# Steady stress in an interconnect tree from node voltages

Let a connected tree of copper branches carry current while its ends pass electrons but block atoms. With a uniform effective charge number $Z^*$, atomic volume $\Omega$, modulus $B$ and initial stress $\sigma_T$, the steady stress at node $i$ is

$$\sigma_i=\sigma_T+\frac{eZ^*}{\Omega}\,(\bar V-V_i),$$

where $\bar V$ is the mean potential weighted by metal volume. No current density, diffusivity or temperature appears: the node voltages and the branch dimensions suffice.

## Conventions and the example

- Stress $\sigma$ is hydrostatic and positive in tension. $\sigma_T$ is its value before current flows.
- $e>0$ and $Z^*>0$. The electron wind pushes atoms along the electron flow, toward higher potential, with force $eZ^*\,\partial V/\partial x$ per atom.
- Branch $b$ has length $L_b$ and constant cross-section $A_b$. The resistivity is uniform, so $V$ is linear along each branch.
- The abbreviation $\beta=eZ^*/\Omega$ converts a voltage into a stress.

The example is a T-junction at the output of a clock buffer. Terminal 1 connects to the pull-up transistor, terminal 2 to the pull-down transistor and terminal 3 to a capacitive load. All three meet at junction J. The load returns to the same charge after each clock period, so its average current is zero. The average current therefore enters at 1 and leaves at 2. The stress is taken to respond to averages over a clock period, and $V$ denotes the averaged potential throughout.

| Branch | Length (µm) | Width (nm) | Potential at terminal (mV) |
|---|---|---|---|
| J to 1 | 30 | 100 | 20 |
| J to 2 | 10 | 100 | 0 |
| J to 3 | 100 | 200 | 5 |

The junction is at 5 mV and all branches have the same thickness. Branches 1 and 2 have equal cross-sections and equal potential gradients, as current conservation requires.

## Derivation 1: balance of atomic flux

**Step 1: the flux.** An atom in metal under tension $\sigma$ has chemical potential $\mu=\mu_0-\Omega\sigma$. The total force on it along a branch is

$$f=-\frac{\partial\mu}{\partial x}+eZ^*\frac{\partial V}{\partial x}
=\Omega\frac{\partial\sigma}{\partial x}+eZ^*\frac{\partial V}{\partial x}.$$

With mobility $D/k_BT$ and $1/\Omega$ atoms per volume, the atomic flux is

$$J=\frac{1}{\Omega}\frac{D}{k_BT}\,f=\frac{D}{k_BT}\frac{\partial u}{\partial x},\qquad u=\sigma+\beta V .$$

**Step 2: the flux vanishes in every branch.** In a steady state no atoms accumulate, so $J$ is constant along each branch. A branch with a blocked end therefore has $J=0$ throughout. At a junction the rates $A_bJ_b$ of atoms flowing out add up to zero. Remove the end branches, which contribute nothing, and the branches behind them become end branches with zero flux. Repeating this clears the whole tree. In the T-junction the first step already covers all three branches.

**Step 3: one constant for the tree.** Since $D>0$, zero flux means $\partial u/\partial x=0$. Stress and potential are continuous at junctions, so $u$ has a single value $U$ in the whole tree:

$$\sigma=U-\beta V .$$

**Step 4: conservation of atoms.** Let $n$ be the number of atoms added per unit volume since the current was switched on. The stress responds linearly,

$$\sigma-\sigma_T=-B\,\Omega\, n .$$

Blocked ends keep the total number of atoms fixed, so $\sum_b A_b\int_0^{L_b} n\,dx=0$. With uniform $B$ and $\Omega$ this becomes

$$\sum_b A_b\int_0^{L_b}(\sigma-\sigma_T)\,dx=0 .$$

Insert $\sigma=U-\beta V$ and divide by the metal volume $v=\sum_bA_bL_b$:

$$U=\sigma_T+\beta\bar V,\qquad
\bar V=\frac1v\sum_b A_bL_b\,\frac{V_{b,\text{start}}+V_{b,\text{end}}}{2}.$$

The average of the two end voltages is the mean of a linear potential. Substitution of $U$ gives $\sigma_i=\sigma_T+\beta(\bar V-V_i)$.

## Derivation 2: minimum of a work function

This route uses no flux law. It asks which distribution of a fixed number of atoms leaves no work to be gained by moving some of them.

**Step 1: elastic energy.** Adding $dn$ atoms per volume at stress $\sigma$ changes the energy density by $-\Omega\sigma\,dn$. Because $d\sigma=-B\Omega\,dn$, this equals $\sigma\,d\sigma/B$. The stored energy density is therefore $\sigma^2/2B$, up to a constant.

**Step 2: work of the wind.** Moving an atom from point $a$ to point $c$, the wind does the work $eZ^*(V_c-V_a)$. The potential is single-valued and $Z^*$ is uniform, so this work does not depend on the path. The wind can be represented by an energy $-eZ^*V$ per atom.

**Step 3: the function to minimise.** With $n=-(\sigma-\sigma_T)/(B\Omega)$, the sum of both parts is

$$\Phi=\frac1B\sum_bA_b\int_0^{L_b}\left[\frac{\sigma^2}{2}+\beta V(\sigma-\sigma_T)\right]dx .$$

The premise is that, at fixed temperature and fixed $V$, atomic rearrangement lowers $\Phi$ until it reaches its minimum for the given number of atoms.

**Step 4: complete the square.** From

$$\frac{\sigma^2}{2}+\beta V\sigma=\frac{(\sigma+\beta V)^2}{2}-\frac{\beta^2V^2}{2},$$

the part of $\Phi$ that depends on the stress distribution is

$$\frac{1}{2B}\sum_bA_b\int_0^{L_b}u^2\,dx,\qquad u=\sigma+\beta V .$$

The fixed number of atoms fixes the volume mean of $\sigma$ at $\sigma_T$, hence the volume mean of $u$ at $\bar u=\sigma_T+\beta\bar V$. Splitting $u$ into its mean and the deviation gives

$$\sum_bA_b\int_0^{L_b}u^2dx=v\,\bar u^2+\sum_bA_b\int_0^{L_b}(u-\bar u)^2dx .$$

The first term cannot change and the second cannot be negative. The minimum is reached when $u=\bar u$ everywhere, which is

$$\sigma_i=\sigma_T+\beta(\bar V-V_i).$$

The minimum is unique, because any deviation of $u$ from $\bar u$ raises $\Phi$.

## Numbers for the clock net

Take the assumed model parameters $Z^*=$ 1, $\Omega=$ 12 Å$^3$, $\sigma_T=$ 100 MPa and a critical stress for void nucleation $\sigma_\text{crit}=$ 400 MPa. Then $\beta=$ 13.4 MPa/mV.

The volume-weighted mean potential is $\bar V=$ 5.83 mV. Weighting by length alone would give 6.43 mV, because it undercounts the wide load branch. The steady stresses of the model are:

| Node | $V_i$ (mV) | $\sigma_i$ (MPa) |
|---|---|---|
| 1, pull-up | 20 | −89.1 |
| J | 5 | 111 |
| 2, pull-down | 0 | 178 |
| 3, load | 5 | 111 |

Terminal 2 has the lowest potential and the highest tension. Terminal 1 ends in compression. The load branch carries no average current, yet its stress differs from $\sigma_T$ because it exchanges atoms with the other two branches.

The role of the load branch can be written in closed form. Let $g$ be the magnitude of the potential gradient in branches 1 and 2, and $r=A_3/A_1$. Relative to J, branch 1 contributes $A_1gL_1^2/2$ to the volume integral of $V$, branch 2 contributes $-A_1gL_2^2/2$, and branch 3 contributes zero. Hence

$$\sigma_2=\sigma_T+\beta g\left[L_2+\frac{L_1^2-L_2^2}{2(L_1+L_2+rL_3)}\right].$$

Two limits check it:

- For $L_3\to0$ the bracket becomes $(L_1+L_2)/2$, the result for a single line of length $L_1+L_2$.
- For $L_3\to\infty$ it becomes $L_2$: the load branch then holds the junction at $\sigma_T$.

For $L_1>L_2$, more metal in the load branch lowers the steady tension at terminal 2.

The closed form for $\sigma_2$ and its two limits are plotted against the load length $L_3$ for three area ratios $r$, with branches 1 and 2, the node voltages and the assumed model parameters of the example held fixed. Every curve falls from the single-line value of 234 MPa toward 167 MPa. With a larger $r$ the fall occurs at a shorter load branch.

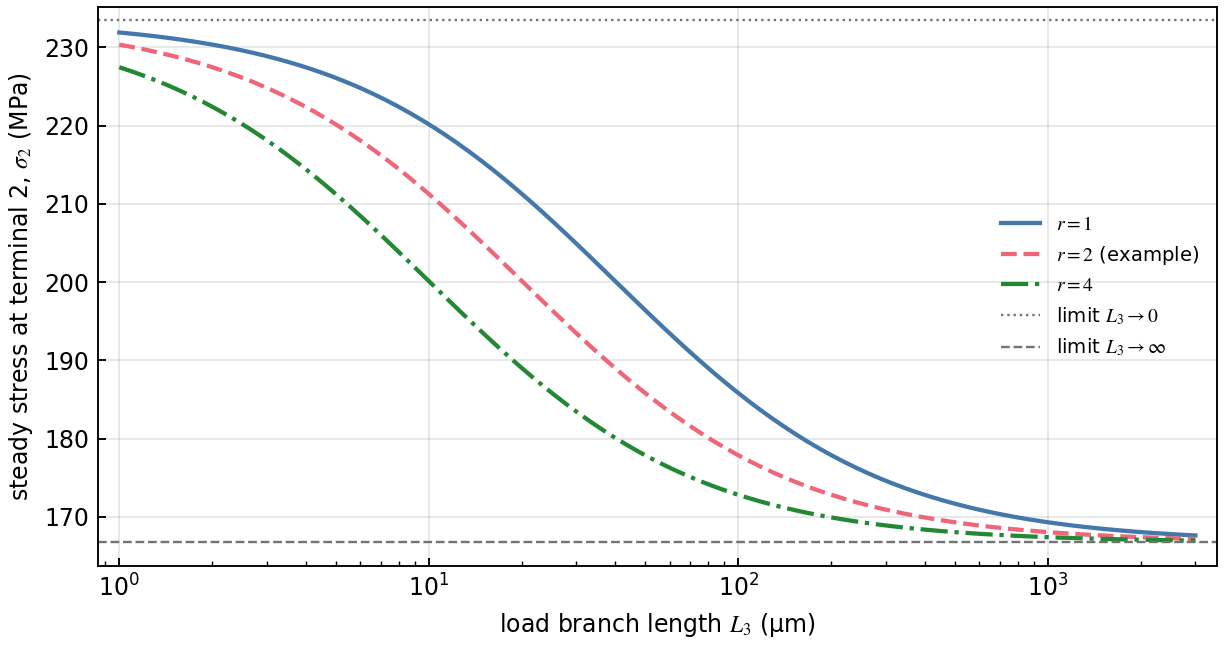

## From steady stress to a void check

Suppose a void nucleates where $\sigma$ reaches $\sigma_\text{crit}$. Steady stress is linear along each branch, so its maximum lies at a node, namely the one with the lowest potential. The steady test is

$$\sigma_T+\beta(\bar V-V_\text{min})<\sigma_\text{crit}.$$

It decides about the final state. A guarantee for all times needs the transient as well.

**A bound for all times.** Conservation of atoms, $\partial n/\partial t=-\partial J/\partial x$, together with the flux of Derivation 1 gives, for constant $V$,

$$\frac{\partial u}{\partial t}=\frac{\partial}{\partial x}\left(\kappa\frac{\partial u}{\partial x}\right),\qquad \kappa=\frac{DB\Omega}{k_BT}.$$

Take $\kappa$ positive and equal in all branches. Initially $u=\sigma_T+\beta V$, whose maximum is $M=\sigma_T+\beta V_\text{max}$. Let $(u-M)_+$ equal $u-M$ where this is positive and zero elsewhere. Integration by parts gives

$$\frac{d}{dt}\sum_bA_b\int_0^{L_b}(u-M)_+^2\,dx=-2\kappa\sum_bA_b\int_{u>M}\left(\frac{\partial u}{\partial x}\right)^2dx\le0 .$$

The boundary terms vanish at blocked ends and cancel at junctions. The integral on the left starts at zero and cannot become negative, so it stays zero and $u\le M$ at all times. Therefore

$$\sigma_i(t)\le\sigma_T+\beta(V_\text{max}-V_i),$$

and the tree nucleates no void at any time if

$$\sigma_T+\beta(V_\text{max}-V_\text{min})<\sigma_\text{crit}.$$

In the example the left side is 367 MPa, below the assumed critical stress, so the model tree passes.

**Why the steady test alone does not give this guarantee.** Measure $x$ outward from J. The decaying solutions that do not vanish at J have the form $\varphi_b(x)\,e^{-\kappa q^2t}$ with

$$\varphi_b(x)=\frac{\cos q(L_b-x)}{\cos qL_b},\qquad \sum_bA_b\tan qL_b=0 .$$

The second equation is the balance of atoms at J. In the example $L_2<L_1<L_3/2$. For $0<q<\pi/2L_3$ all tangents are positive and there is no root. Between $\pi/2L_3$ and $\pi/L_3$ the sum rises from $-\infty$ to a positive value, so there is one root $q_1$. Solutions that vanish at J need $\cos qL_b=0$ in at least two branches, hence $q\ge\pi/2L_1>\pi/L_3$. The root $q_1$ therefore belongs to the slowest decay, with $q_1L_3=$ 2.58.

Its coefficient in the expansion of $u$ is

$$a_1=\beta\,\frac{\sum_bA_b\int_0^{L_b} V\varphi_b\,dx}{\sum_bA_b\int_0^{L_b}\varphi_b^2\,dx}.$$

Use $\varphi_b''=-q_1^2\varphi_b$ and integrate by parts twice. Conservation of current and of atoms at J removes the junction terms, leaving

$$\sum_bA_b\int_0^{L_b} V\varphi_b\,dx=\frac{A_1g}{q_1^2}\left(\frac{1}{\cos q_1L_1}-\frac{1}{\cos q_1L_2}\right).$$

Since $0<q_1L_2<q_1L_1<\pi/2$, this is positive, and so is $\varphi_2(L_2)=1/\cos q_1L_2$. The slowest term thus adds tension at terminal 2, with initial amplitude 21.8 MPa. At late times the stress there lies above its steady value and falls toward it. A critical stress just above the steady value would pass the steady test and still be crossed on the way.

**Using both tests.** Scale all voltage differences in the example by a common factor, so that $\bar V-V_2$ keeps its ratio to $V_1-V_2$:

- Up to $V_1-V_2=$ 22.5 mV, the bound excludes a void at all times.
- From there up to 77.0 mV, the steady test passes but the bound does not decide. The transient must be computed.
- Above that second value, the steady stress itself exceeds $\sigma_\text{crit}$. Because $u$ tends to its mean, the stress at terminal 2 reaches $\sigma_\text{crit}$ after a finite time.

## What each route assumes

**Both routes** assume:

- a connected, void-free metal with blocked ends and a fixed number of atoms;
- uniform $Z^*$, $\Omega$, $B$, temperature and initial stress;
- a linear relation between added atoms and stress, and potentials that do not change as the stress builds up.

The modulus cancels from the result because it is uniform. It does set how many atoms must move. For a rigidly confined line under hydrostatic stress, $B$ is the bulk modulus $(C_{11}+2C_{12})/3$. The compiled room-temperature values for copper listed by Blaschke, $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa, give 137 GPa. In this model the fraction of atoms removed at terminal 2 is $(\sigma_2-\sigma_T)/B=$ 5.69 × 10⁻⁴.

**Derivation 1** further assumes:

- a flux proportional to the total force, with nonzero mobility in every branch;
- continuous stress at junctions;
- a network without loops, used to show that each branch flux vanishes.

**Derivation 2** further assumes:

- a wind force whose work is independent of path, so that it can be written as an energy per atom;
- relaxation to the minimum of $\Phi$, with every part of the metal able to exchange atoms.

It uses neither a mobility nor the absence of loops, and continuity of $u$ at junctions comes out as a result. Derivation 1 in turn supplies the flux law from which the transient bound follows.